\section*{Critical Casimir forces in films and between colloids}

\subsection*{Premises}

A medium of the Ising class in $d=2$ or $3$ dimensions, with short-range interactions and zero bulk field, fills a film of width $L$ between two walls of area $A\to\infty$ (a length for $d=2$). Put $t=(T-T_c)/T_c$. The bulk order parameter $\phi$ vanishes in the one-phase region $t>0$ and grows as $|t|^\beta$ for $t<0$. Its correlations decay exponentially over a length $\xi\propto|t|^{-\nu}$, with $\xi=\xi_0t^{-\nu}$ for $t>0$. Forces are calculated for $t\ge0$, and a positive force is repulsive.

\textbf{P1.} Both walls fix the order parameter to the same sign (like, or $++$, boundaries). The film is open to a reservoir of the same medium. Its grand potential $\Omega=-k_BT\ln Z$ splits into bulk, surface and excess parts,
\begin{equation}\label{split}
\frac{\Omega}{A}=Lf_b+2f_s+k_BT\,g(t,L),\qquad g\to0\quad\text{as }L\to\infty .
\end{equation}

\textbf{P2.} The scaling limit is taken: $L$ and $\xi$ are large compared with microscopic lengths, irrelevant couplings are set to zero, and the walls are at their fixed point. A renormalisation step that divides all lengths by $b$ maps $t$ to $b^{1/\nu}t$ and leaves the excess part of $\ln Z$ unchanged.

Premises P3 to P6 are stated where they enter.

\subsection*{Scaling form of the film force}

The excess part of $\ln Z$ is $-Ag$. The renormalisation step turns $A$ into $A/b^{d-1}$, so P2 gives
\begin{equation}\label{homog}
g(t,L)=b^{-(d-1)}\,g\!\left(b^{1/\nu}t,\,L/b\right).
\end{equation}
Choose $b=L/\ell$ with a fixed reference length $\ell$. The second argument becomes the constant $\ell$. The first becomes $(x\xi_0/\ell)^{1/\nu}$, with $x=L/\xi$. Apart from the prefactor, $t$ and $L$ therefore enter through $x$:
\begin{equation}\label{Theta}
g=\frac{\Theta(x)}{L^{d-1}} .
\end{equation}

Widening the film by $dL$ takes the volume $A\,dL$ from the reservoir, whose grand potential changes by $-f_bA\,dL$. This cancels the change of the bulk term in \eqref{split}, and $f_s$ does not depend on $L$. The force per area is thus $P=-k_BT\,\partial g/\partial L$. With $\partial x/\partial L=x/L$,
\begin{equation}\label{force}
P=\frac{k_BT}{L^d}\,\vartheta(x),\qquad \vartheta(x)=(d-1)\,\Theta(x)-x\,\Theta'(x).
\end{equation}
At $t=0$ the first argument in \eqref{homog} vanishes for every $b$. Define the Casimir amplitude $\Delta=\Theta(0)$. Then
\begin{equation}\label{crit}
g=\frac{\Delta}{L^{d-1}},\qquad P=(d-1)\,\Delta\,\frac{k_BT_c}{L^d}.
\end{equation}
The critical force is $2\Delta k_BT_c/L^3$ for $d=3$ and $\Delta k_BT_c/L^2$ for $d=2$.

\subsection*{Sign and decay in the one-phase region}

\textbf{P3.} At finite $A$, with periodic lateral boundaries, the film is described by a transfer operator $e^{-LH}$ acting from wall to wall. $H$ is Hermitian, with levels $E_0<E_1\le\dots$, and both walls are represented by the same state $|W\rangle$. For $t>0$ the level $E_1=E_0+1/\xi$ is isolated among the states of zero lateral momentum. It is odd under $\phi\to-\phi$, and the wall, which breaks this symmetry, has a nonzero overlap with it. The expansion for large $L$ holds term by term as $A\to\infty$.

Insert the eigenstates $|n\rangle$ of $H$:
\begin{equation}
Z=\langle W|e^{-LH}|W\rangle
=|\langle0|W\rangle|^2e^{-LE_0}\Big[1+\sum_{n\ge1}p_n\,e^{-L(E_n-E_0)}\Big],
\end{equation}
where $p_n=|\langle n|W\rangle|^2/|\langle0|W\rangle|^2\ge0$. The two factors before the bracket give the surface and bulk terms of \eqref{split}. Hence
\begin{equation}\label{spectral}
g=-\frac1A\ln\Big[1+\sum_{n\ge1}p_n\,e^{-L(E_n-E_0)}\Big].
\end{equation}
Each term of the sum is non-negative and does not grow with $L$. So $g\le0$ and $P\le0$: like walls attract, and $\Delta\le0$.

For $L\gg\xi$ the lowest excitation dominates, and $g\simeq-(p_1/A)\,e^{-L/\xi}$. The prefactor is independent of $L$. Agreement with \eqref{Theta} then requires $p_1/A=C/\xi^{d-1}$, with a number $C>0$. Using \eqref{force},
\begin{equation}\label{decay}
\Theta\simeq-Cx^{d-1}e^{-x},\qquad
\vartheta\simeq-Cx^de^{-x},\qquad
P\simeq-C\,\frac{k_BT}{\xi^d}\,e^{-L/\xi}.
\end{equation}
The range of the force is the bulk correlation length.

\subsection*{Colloid near a wall: Derjaguin approximation}

A sphere of radius $R$ faces a like wall across a gap $D$. At lateral distance $\rho\ll R$ from the point of closest approach the local width is
\begin{equation}
h(\rho)=D+R-\sqrt{R^2-\rho^2}\simeq D+\frac{\rho^2}{2R}.
\end{equation}

\textbf{P4.} For $D\ll R$ the gap is treated as a set of independent parallel films of width $h(\rho)$, with the parabola continued to all $\rho$. The potential is then $U=k_BT\int d^{d-1}\rho\;g(t,h)$.

For $d=3$ the area element is $2\pi\rho\,d\rho=2\pi R\,dh$. With $h=uD$ and \eqref{Theta},
\begin{equation}\label{derj3}
U=2\pi R\,k_BT\int_D^\infty g\,dh
=\frac{2\pi R\,k_BT}{D}\int_1^\infty\frac{\Theta(uD/\xi)}{u^2}\,du .
\end{equation}
The force on the sphere is $-dU/dD=2\pi R\,k_BT\,g(t,D)$. At $T_c$ the function $\Theta$ equals $\Delta$, and $\int_1^\infty u^{-2}du=1$. For $D\gg\xi$ insert $g\simeq-C\xi^{-2}e^{-h/\xi}$ from \eqref{decay}. The two results are
\begin{equation}\label{sphere}
U=2\pi\Delta\,k_BT_c\,\frac RD\quad(t=0),\qquad
U\simeq-2\pi C\,k_BT\,\frac R\xi\,e^{-D/\xi}\quad(D\gg\xi).
\end{equation}

For $d=2$ the colloid is a disc and $\rho$ runs along a line. With $\rho=u\sqrt{2RD}$ the width is $h=D(1+u^2)$, so
\begin{equation}
U=k_BT\sqrt{\frac{2R}{D}}\int_{-\infty}^{\infty}\frac{\Theta\big((1+u^2)D/\xi\big)}{1+u^2}\,du .
\end{equation}
At $T_c$ the integral is $\pi\Delta$. For $D\gg\xi$ it is Gaussian, by \eqref{decay}. Thus
\begin{equation}\label{disc}
U=\pi\Delta\,k_BT_c\sqrt{\frac{2R}{D}}\quad(t=0),\qquad
U\simeq-C\,k_BT\sqrt{\frac{2\pi R}{\xi}}\,e^{-D/\xi}\quad(D\gg\xi).
\end{equation}
Between two equal spheres or discs $h\simeq D+\rho^2/R$. Their potentials follow from \eqref{sphere} and \eqref{disc} on replacing $R$ by $R/2$.

\subsection*{Distant small spheres}

Let $\lambda$ be the scaling dimension of the order parameter: dividing lengths by $b$ multiplies $\phi$ by $b^\lambda$. Below $T_c$ the choice $b\propto\xi$ gives $\langle\phi\rangle\propto\xi^{-\lambda}\propto|t|^{\nu\lambda}$. Comparison with $|t|^\beta$ yields $\lambda=\beta/\nu$. At $T_c$ the same rescaling makes the bulk correlation function a power law, and we normalise $\phi$ so that
\begin{equation}\label{corr}
\langle\phi\rangle=0,\qquad\langle\phi(\mathbf r_1)\phi(\mathbf r_2)\rangle=r^{-2\beta/\nu},\qquad r=|\mathbf r_1-\mathbf r_2| .
\end{equation}

\textbf{P5.} At $T_c$, seen from distances much larger than $R$, a sphere centred at $\mathbf r_i$ multiplies the bulk statistical weight by a series of local scaling operators,
\begin{equation}\label{sse}
Q_i=\langle Q_i\rangle\left[1+B_iR^{\beta/\nu}\phi(\mathbf r_i)+\dots\right].
\end{equation}
The omitted operators have higher dimensions and zero bulk mean. For a sphere that fixes the sign of $\phi$, the number $B_i$ is nonzero.

The power of $R$ in \eqref{sse} makes the term invariant under rescaling. The symmetry $\phi\to-\phi$ exchanges $+$ and $-$ spheres, so $B_i=B$ for the first kind and $B_i=-B$ for the second. The pair potential is the grand potential of the pair less its value at infinite separation. Multiply the two series and use \eqref{corr}:
\begin{equation}\label{pair}
e^{-U/k_BT_c}=\frac{\langle Q_1Q_2\rangle}{\langle Q_1\rangle\langle Q_2\rangle}
=1+B_1B_2\left(\frac Rr\right)^{2\beta/\nu}+\dots
\end{equation}
The omitted terms carry higher powers of $R/r$. As $r/R\to\infty$ the logarithm can be expanded, and
\begin{equation}
U\simeq-B_1B_2\,k_BT_c\left(\frac Rr\right)^{2\beta/\nu}.
\end{equation}
Like spheres have $B_1B_2=B^2$ and attract. Opposite spheres have $B_1B_2=-B^2$ and repel.

\subsection*{The two-dimensional Ising strip}

\textbf{P6.} From the free-fermion solution of the two-dimensional Ising model we take $\nu=1$, $\beta=1/8$ and the scaling limit of the transfer operator along a $++$ strip. With $m=1/\xi$, it gives
\begin{equation}\label{modes}
\frac{\Omega}{Ak_BT}=-\frac12\sum_n\epsilon_n,\qquad
\epsilon_n=\sqrt{k_n^2+m^2},
\end{equation}
with a smooth cutoff at large $\epsilon_n$ and up to bulk and surface terms. The $k_n$ are the zeros, real or imaginary and one from each pair $\pm k$, of
\begin{equation}
G=\cos kL-\frac mk\,\sin kL .
\end{equation}

$G$ is even in $k$, so it is an entire function of $\epsilon$. By the argument principle, $\sum_n\epsilon_n=(2\pi i)^{-1}\oint\epsilon\,d\ln G$, taken counterclockwise around the positive real axis. Open the contour onto the imaginary axis $\epsilon=i\omega$, where $k=i\kappa$ with $\kappa=\sqrt{\omega^2+m^2}$. An integration by parts and the evenness in $\omega$ give
\begin{equation}
-\frac12\sum_n\epsilon_n=-\frac1{2\pi}\int_0^\infty\ln G\;d\omega ,
\end{equation}
with the cutoff left implicit. On this axis $G=\cosh\kappa L-(m/\kappa)\sinh\kappa L$. Factor out the growing exponential:
\begin{equation}
\ln G=\kappa L+\ln\frac{\kappa-m}{2\kappa}
+\ln\left[1+\frac{\kappa+m}{\kappa-m}\,e^{-2\kappa L}\right].
\end{equation}
The first term is proportional to $L$ and belongs to $f_b$. The second is independent of $L$ and belongs to $f_s$. The integral of the third converges without cutoff and vanishes as $L\to\infty$, so it gives $g$.

Put $w=\omega L$ and $s=\kappa L=\sqrt{w^2+x^2}$, and use $(s+x)/(s-x)=(s+x)^2/w^2$. The result has the form \eqref{Theta}, with
\begin{equation}\label{stripT}
\Theta(x)=-\frac1{2\pi}\int_0^\infty\ln\left[1+\frac{(s+x)^2}{w^2}\,e^{-2s}\right]dw .
\end{equation}
Differentiating $g$ with respect to $L$ at fixed $\omega$ and $m$, and then rescaling, gives
\begin{equation}\label{stripF}
\vartheta(x)=-\frac1\pi\int_0^\infty\frac{s\,dw}{1+w^2e^{2s}/(s+x)^2}.
\end{equation}

At $x=0$ we have $s=w$. Expand the logarithm in \eqref{stripT} and integrate term by term:
\begin{equation}\label{Delta}
\Delta=-\frac1{2\pi}\sum_{n\ge1}\frac{(-1)^{n+1}}{2n^2}
=-\frac1{2\pi}\,\frac{\pi^2}{24}=-\frac{\pi}{48}.
\end{equation}
For $x\gg1$ the integral is dominated by $w$ of order $xe^{-x}$, where $s\simeq x$. With $\int_0^\infty\ln(1+c^2/w^2)\,dw=\pi c$ and $c=2xe^{-x}$,
\begin{equation}
\Theta\simeq-xe^{-x},\qquad\vartheta\simeq-x^2e^{-x}.
\end{equation}
This is \eqref{decay} for $d=2$, with $C=1$.

\subsection*{Numerical illustration}

Take a model strip with the assumed values $T_c=300$ K and $L=10$ nm. By \eqref{crit} and \eqref{Delta}, its excess grand potential per length at $T_c$ is $-0.169$ meV/nm, and the force per length is $P=-0.0169$ meV/nm$^2$. Quadrature of \eqref{stripT} and \eqref{stripF} gives the behaviour above $T_c$:

\begin{center}
\begin{tabular}{cccc}
\hline
$x=L/\xi$ & $\Theta$ & $\vartheta=PL^2/k_BT$ & $-x^2e^{-x}$\\
\hline
0 & $-0.0654$ & $-0.0654$ & --\\
1 & $-0.297$ & $-0.297$ & $-0.368$\\
2 & $-0.232$ & $-0.426$ & $-0.541$\\
4 & $-0.0706$ & $-0.274$ & $-0.293$\\
6 & $-0.0148$ & $-0.0881$ & $-0.0892$\\
\hline
\end{tabular}
\end{center}

At $x=2$ the scaled force is $6.51$ times its critical value, so at fixed $L$ the attraction first strengthens on heating before it decays. At $x=6$ it is $0.988$ times the exponential asymptote.

Evaluating \eqref{stripF} over a continuous range of $x=L/\xi$ gives the scaled force of the $++$ strip, plotted here with the asymptote $-x^2e^{-x}$; at fixed $L$, increasing $x$ means heating above $T_c$. The force starts from the critical value $\Delta=-0.0654$, is most attractive near $x=2$ and then decays to zero without changing sign. The asymptote follows the tail closely for $x\gtrsim4$, but it overestimates the depth of the minimum and misses the finite force at $T_c$.

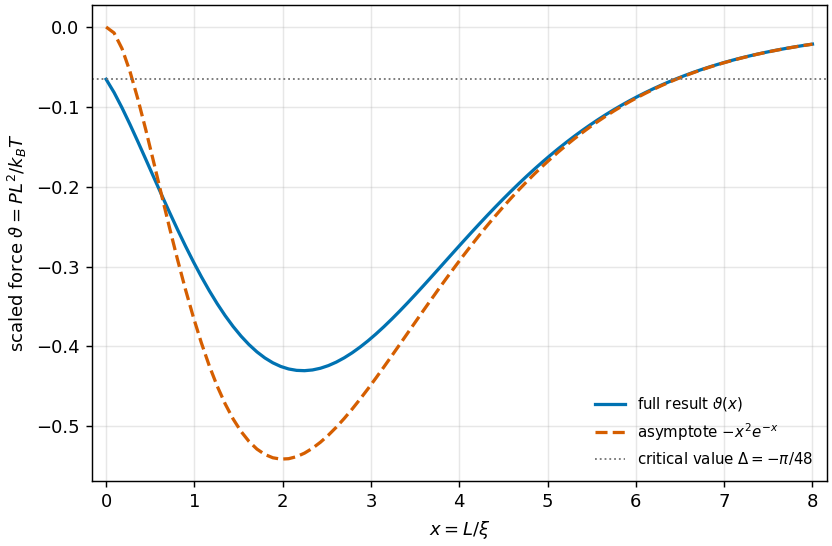

In the same medium at $T_c$, place a disc of assumed radius $R=5000$ nm at a gap $D=10$ nm from a like wall. The Derjaguin potential \eqref{disc} is $U=-6.50\,k_BT_c$, and the force is $-dU/dD=U/2D=-8.40$ meV/nm. For two such discs far apart, $2\beta/\nu=1/4$. By \eqref{pair}, doubling their separation multiplies $e^{-U/k_BT_c}-1$ by $0.841$.